# Appendix: Cubic length scaling of band-edge delay in a finite grating

## 1. Result and conventions

A uniform, lossless Bragg grating of length $L$ joins two waveguide sections that are matched to its unperturbed mode. Outside the reflection gap its transmission reaches one at a sequence of frequencies, numbered $m=1,2,\dots$ from the gap edge on either side. At the $m$-th of these peaks the group delay is

$$
\tau_m=\frac{L}{v_g}\left[1+\left(\frac{\kappa L}{m\pi}\right)^2\right].
\tag{1}
$$

Here $v_g$ is the group velocity of the waveguide without the grating, and $\kappa>0$ is the coupling coefficient, the amplitude reflected per unit length. For fixed $m$, $\kappa$ and $v_g$, the delay grows as $L^3$ when $\kappa L\gg m\pi$.

Fields vary in time as $e^{-i\omega t}$, so a wave travelling towards $+z$ has the factor $e^{i\beta z}$. The grating has period $\Lambda$ and first-order Bragg wavenumber $\beta_B=\pi/\Lambda$, reached at $\omega_B$. The detuning is

$$
\delta=\beta(\omega)-\beta_B=\frac{\omega-\omega_B}{v_g},
\tag{2}
$$

where the second form takes the dispersion of the unperturbed guide as linear over the frequencies used. The transmitted amplitude is $t=|t|e^{i\varphi}$, apart from the phase $\beta_B L$, which does not depend on frequency. The group delay is therefore

$$
\tau=\frac{d\varphi}{d\omega}=\frac{1}{v_g}\frac{d\varphi}{d\delta}.
\tag{3}
$$

The first derivation obtains this delay from the energy stored in a continuous grating at one frequency. The second obtains it from the phase of a chain of discrete reflectors.

## 2. First derivation: stored energy

### The field in the grating

Write the field as $a(z)e^{i\beta_B z}+b(z)e^{-i\beta_B z}$, with $|a|^2$ and $|b|^2$ equal to the powers carried forwards and backwards. The coupled-mode equations are

$$
a'=i\delta a+i\kappa b,\qquad b'=-i\delta b-i\kappa a,
\tag{4}
$$

where a prime denotes $d/dz$. Unit power enters at $z=0$ and nothing enters at $z=L$:

$$
a(0)=1,\quad b(0)=r,\quad a(L)=t,\quad b(L)=0.
$$

Differentiating the first equation of (4) and eliminating $b$ gives $a''=-(\delta^2-\kappa^2)a$. For $|\delta|>\kappa$ define $q=\sqrt{\delta^2-\kappa^2}$ and $s=L-z$. The solution that meets the conditions at $z=L$ is

$$
a=t\left(\cos qs-\frac{i\delta}{q}\sin qs\right),\qquad
b=\frac{i\kappa t}{q}\sin qs.
\tag{5}
$$

The conditions at $z=0$ then fix

$$
t=\frac{1}{\cos qL-(i\delta/q)\sin qL},\qquad
r=\frac{i\kappa t}{q}\sin qL.
\tag{6}
$$

Power conservation, $|t|^2+|r|^2=1$, follows from (4), since $(|a|^2-|b|^2)'=0$. Unit transmission thus requires $r=0$, which means

$$
q_mL=m\pi,\qquad \delta_m=\pm\sqrt{\kappa^2+(m\pi/L)^2},\qquad m=1,2,\dots
\tag{7}
$$

Inside the gap, $q$ is imaginary and $\sin(qL)/q$ becomes $\sinh(|q|L)/|q|$, which does not vanish. At the gap edge its value is $L$. Every unit-transmission peak therefore lies outside the gap.

### From delay to stored energy

Let a dot denote $\partial/\partial\delta$ at fixed $z$ and $\kappa$. Differentiating (4) gives

$$
\dot a'=ia+i\delta\dot a+i\kappa\dot b,\qquad
\dot b'=-ib-i\delta\dot b-i\kappa\dot a.
$$

Combine these with the complex conjugates of (4). The terms in $\delta$ cancel in pairs, as do those in $\kappa$, leaving

$$
\frac{d}{dz}\left(a^*\dot a-b^*\dot b\right)=i\left(|a|^2+|b|^2\right).
\tag{8}
$$

The input is held fixed, so $\dot a(0)=0$ and $\dot b(L)=0$. Integration from $0$ to $L$ gives

$$
t^*\dot t+r^*\dot r=i\int_0^L\left(|a|^2+|b|^2\right)dz.
\tag{9}
$$

At a peak, $r=0$ removes the second term on the left. Also $|t|=1$ is a maximum, so $t^*\dot t=i\dot\varphi$. With (3),

$$
\tau_m=\frac{1}{v_g}\int_0^L\left(|a|^2+|b|^2\right)dz.
\tag{10}
$$

The right side is the stored energy divided by the input power. To see this, restore slow time dependence in (4) by replacing $-i\delta$ with $v_g^{-1}\partial_t$. The resulting equations give

$$
\frac{\partial}{\partial t}\frac{|a|^2+|b|^2}{v_g}
+\frac{\partial}{\partial z}\left(|a|^2-|b|^2\right)=0,
$$

which identifies $(|a|^2+|b|^2)/v_g$ as the energy per unit length. At a peak, the delay is the time the incident power needs to supply the stored energy.

### Evaluating the energy

With $|t|=1$ and $\delta_m^2=q_m^2+\kappa^2$, equation (5) gives

$$
|a|^2+|b|^2
=\cos^2 q_ms+\frac{\delta_m^2+\kappa^2}{q_m^2}\sin^2 q_ms
=1+\frac{2\kappa^2}{q_m^2}\sin^2 q_ms.
\tag{11}
$$

The interval $L$ contains $m$ half-periods of the sine, so the mean of $\sin^2 q_ms$ is $1/2$. Hence

$$
\tau_m=\frac{L}{v_g}\left(1+\frac{\kappa^2}{q_m^2}\right)
=\frac{L}{v_g}\left[1+\left(\frac{\kappa L}{m\pi}\right)^2\right],
$$

which is (1).

## 3. Second derivation: a finite chain of reflectors

### One period

Divide the grating into $N$ equal cells of length $\Lambda=L/N$. Each cell has a thin, symmetric, lossless reflector at its centre. The reflector has reflection amplitude $i\rho$ and transmission amplitude $\sigma=\sqrt{1-\rho^2}$, with $0<\rho<1$ independent of frequency. Propagation through the cell adds the phase $\theta=\beta\Lambda$. Referred to its outer faces, the cell transmits $\sigma e^{i\theta}$ and reflects $i\rho e^{i\theta}$ from either side.

Let $M$ convert the forward and backward amplitudes at the right face of a cell into those at its left face. Solving the two scattering relations for the left amplitudes gives

$$
M=\frac{1}{\sigma}
\begin{pmatrix}e^{-i\theta}&-i\rho\\ i\rho&e^{i\theta}\end{pmatrix},
\qquad \det M=\frac{1-\rho^2}{\sigma^2}=1.
\tag{12}
$$

Near the first Bragg condition put $\theta=\pi+x$, where $x=\delta\Lambda$ and $|x|<\pi$. Then $M=-C$, with

$$
C=\frac{1}{\sigma}
\begin{pmatrix}e^{-ix}&i\rho\\-i\rho&e^{ix}\end{pmatrix},
\qquad
\cos\psi=\frac{1}{2}\operatorname{tr}C=\frac{\cos x}{\sigma}.
\tag{13}
$$

The angle $\psi$ is the Bloch phase per cell measured from the Bragg value. In a transmission band it is real, and it is chosen between $0$ and $\pi$. The value $\psi=0$ marks the edge of the gap around $x=0$.

### The complete chain

The Cayley–Hamilton theorem gives $C^2=2\cos\psi\,C-1$. Repeated multiplication by $C$, with $2\cos\psi\sin N\psi=\sin(N+1)\psi+\sin(N-1)\psi$, proves by induction that

$$
C^N=\frac{\sin N\psi}{\sin\psi}\,C-\frac{\sin(N-1)\psi}{\sin\psi}.
\tag{14}
$$

Since no wave enters from the right, the upper left element of $M^N$ is $1/t_N$ and the lower left element is $r_N/t_N$. Expanding $\sin(N-1)\psi$ and using (13),

$$
\frac{(-1)^N}{t_N}=\cos N\psi-i\,\frac{\sin x}{\sigma\sin\psi}\sin N\psi,
\qquad
\left|\frac{r_N}{t_N}\right|=\frac{\rho}{\sigma}\left|\frac{\sin N\psi}{\sin\psi}\right|.
\tag{15}
$$

The chain transmits fully at $N\psi=m\pi$ with $m=1,\dots,N-1$. In the gap around $x=0$, the last ratio becomes a ratio of hyperbolic sines and does not vanish. At the gap edge it equals $N$. The peaks are therefore again outside the gap.

### The phase slope

Apart from a constant, the phase of $t_N$ is the argument of $A+iB$, where

$$
A=\cos N\psi,\qquad B=\frac{\sin x}{\sigma\sin\psi}\sin N\psi.
$$

Its slope is $(AB_x-BA_x)/(A^2+B^2)$, with the subscript denoting $d/dx$. At a peak $B=0$, and the slope reduces to $B_x/A$. The factor in front of $\sin N\psi$ need not be differentiated, because its derivative is multiplied by zero. Thus

$$
\frac{d\varphi}{dx}=N\,\frac{\sin x}{\sigma\sin\psi}\frac{d\psi}{dx}.
$$

Differentiating the dispersion relation in (13) gives $d\psi/dx=\sin x/(\sigma\sin\psi)$. The same relation gives $\sin^2x=1-\sigma^2\cos^2\psi=\rho^2+\sigma^2\sin^2\psi$. Therefore

$$
\frac{d\varphi}{dx}
=N\,\frac{\sin^2x}{\sigma^2\sin^2\psi}
=N\left[1+\frac{\rho^2}{(1-\rho^2)\sin^2(m\pi/N)}\right].
\tag{16}
$$

Since $dx/d\omega=\Lambda/v_g$ and $L=N\Lambda$, the delay of the discrete chain is

$$
\tau_m^{(N)}=\frac{L}{v_g}
\left[1+\frac{\rho^2}{(1-\rho^2)\sin^2(m\pi/N)}\right].
\tag{17}
$$

This expression holds for any $\rho$ between $0$ and $1$.

### The distributed grating

The reflected amplitude per unit length is $\kappa=\rho/\Lambda$, so $\rho=\kappa L/N$. Let $N\to\infty$ while $L$, $\kappa$, $v_g$ and $m$ stay fixed. Then $1-\rho^2\to1$ and $N\sin(m\pi/N)\to m\pi$, and

$$
\frac{\rho^2}{(1-\rho^2)\sin^2(m\pi/N)}
\longrightarrow\left(\frac{\kappa L}{m\pi}\right)^2.
$$

Equation (17) becomes (1). The relation for $\sin^2x$, multiplied by $N^2/L^2$, becomes $\delta_m^2=\kappa^2+(m\pi/L)^2$ in the same limit, so the peak positions also agree with (7).

## 4. The cubic law

### Length dependence

Separating the two terms of (1) gives

$$
\tau_m=\frac{L}{v_g}+\frac{\kappa^2L^3}{m^2\pi^2v_g}.
\tag{18}
$$

The excess over the bare transit time is cubic at every length. The total delay has the logarithmic slope

$$
\frac{d\ln\tau_m}{d\ln L}=3-\frac{2}{1+X},\qquad
X=\left(\frac{\kappa L}{m\pi}\right)^2,
$$

which rises from 1 for a short grating towards 3 for a long one. Doubling the length multiplies the delay by $8-6/(1+X)$, where $X$ refers to the original length.

The peak number is held fixed in this comparison, and the frequency is not. By (7), the peak approaches the gap edge as

$$
|\delta_m|-\kappa=\frac{(m\pi/L)^2}{|\delta_m|+\kappa}
\simeq\frac{m^2\pi^2}{2\kappa L^2}
\qquad(\kappa L\gg m\pi).
$$

The discrete chain obeys a cubic law without the weak-reflector limit. For fixed $\rho$, $\Lambda$ and $m$, equation (17) gives

$$
\frac{\tau_m^{(N)}}{N^3}\longrightarrow
\frac{\Lambda}{v_g}\frac{\rho^2}{(1-\rho^2)m^2\pi^2}
\qquad(N\to\infty).
$$

### Why the power is three

Take $\delta_m>0$. The Bloch dispersion $\delta^2=\kappa^2+q^2$ gives the Bloch group velocity $v_B=v_gq/\delta$. A single Bloch wave would cross the grating in $L/v_B$, which grows as $L^2$ at fixed $m$ near the edge. The field (5), however, contains two Bloch waves, with the factors $e^{-iqs}$ and $e^{iqs}$. Their contributions to $|a|^2+|b|^2$ are

$$
E_\pm=\frac{(\delta\pm q)^2+\kappa^2}{4q^2}=\frac{\delta(\delta\pm q)}{2q^2}.
$$

Their interference term integrates to zero over $L$ at a peak. The net power is $(v_B/v_g)(E_+-E_-)=1$, as it must be, while the energy per unit length is $(E_++E_-)/v_g=\delta^2/(q^2v_g)$. The delay is therefore

$$
\tau_m=\frac{L}{v_B}\,\frac{\delta_m}{q_m}.
$$

The last factor supplies the third power of $L$: the two waves add their energies but subtract their power flows.

### A slow-light modulator section

Suppose a static drive changes the propagation constant by $\Delta\beta$ throughout the grating and leaves $\kappa$ unchanged and the guide lossless. At fixed optical frequency it shifts $\delta$ by $\Delta\beta$. To first order, the transmitted phase at a peak changes by

$$
\Delta\varphi=\frac{d\varphi}{d\delta}\Delta\beta
=L\,\Delta\beta\left[1+\left(\frac{\kappa L}{m\pi}\right)^2\right].
\tag{19}
$$

The phase response is enhanced by the same factor as the delay. The width of the peak follows from (6), which gives $1/|t|^2=1+(\kappa/q)^2\sin^2qL$. Expanding about the peak with $dq/d\delta=\delta/q$,

$$
\frac{1}{|t|^2}=1+\left(\frac{\omega-\omega_m}{\Omega_m}\right)^2+\cdots,
\qquad
\Omega_m=\frac{v_gq_m^2}{\kappa|\delta_m|L}.
\tag{20}
$$

Multiplication by (1) gives

$$
\tau_m\Omega_m=\frac{|\delta_m|}{\kappa}
=\sqrt{1+\left(\frac{m\pi}{\kappa L}\right)^2}\longrightarrow1.
$$

The width $\Omega_m$ thus falls as $L^{-3}$ for a long grating, in step with the growth of the delay.

For a numerical example, take a model silicon slow-light modulator section with an assumed group index $c/v_g$ of 4, an assumed period of 320 nm and an assumed coupling coefficient of 500 cm$^{-1}$. The table gives the first peak for three numbers of periods.

| Periods | $L$ (µm) | $\kappa L$ | $L/v_g$ (ps) | $\tau_1$ (ps) | $\Omega_1/2\pi$ (GHz) |
|---:|---:|---:|---:|---:|---:|
| 250 | 80 | 4 | 1.07 | 2.80 | 72.3 |
| 500 | 160 | 8 | 2.13 | 16.0 | 10.7 |
| 1000 | 320 | 16 | 4.27 | 115 | 1.41 |

The first doubling of length multiplies the delay by 5.71, and the second by 7.20. Both factors follow $8-6/(1+X)$ and approach 8 from below. For the shortest section, the discrete formula (17) with $\rho=\kappa\Lambda$ differs from (1) by a relative amount of 1.9 × 10⁻⁴. These values belong to the model defined by the assumed parameters.

At what length does the cubic term take over the delay at the first peak? The plot shows $\tau_1$ and the two terms of (18) against $L$ on logarithmic axes, with the group index held at 4 and the coupling coefficient at 500 cm$^{-1}$. The terms cross at $\kappa L=\pi$, a length of 62.8 µm; the delay follows the bare transit time well below this length and the cubic term well above it.

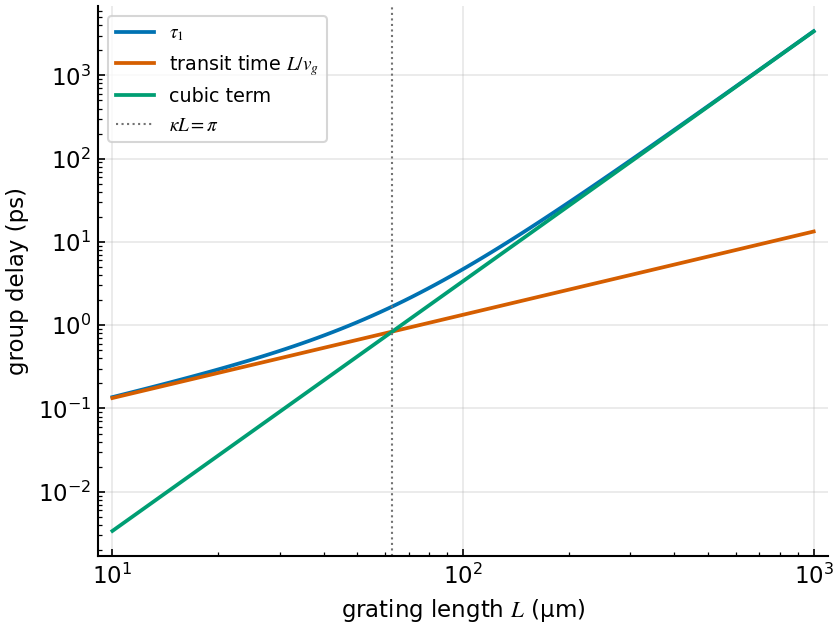

## 5. What each route assumes

**Both routes.** The grating is uniform and lossless, carries one guided mode in each direction, and ends in matched waveguides. The unperturbed guide has linear dispersion, so $v_g$ is constant. The reflection strength does not depend on frequency. The delay is the phase derivative (3), evaluated at the transmission peak.

**Stored-energy route.** The grating acts as a continuous coupling between two envelopes that obey (4). Real $\delta$ and $\kappa$ are needed for power conservation and for identity (8). The step from (9) to (10) uses $r=0$, which holds at a peak.

**Reflector-chain route.** The grating consists of identical cells, each with a thin symmetric reflector that satisfies $\rho^2+\sigma^2=1$. The route uses neither the envelope equations nor an expression for stored energy. Formula (17) needs no weak-reflection condition. Its reduction to (1) needs $\rho\to0$ and $N\to\infty$ with $\kappa L=N\rho$ and $m$ fixed.

**Cubic scaling.** The comparison between lengths keeps $m$, $\kappa$ and $v_g$ fixed and lets the operating frequency follow the chosen peak. The cubic term dominates the total delay when $\kappa L\gg m\pi$.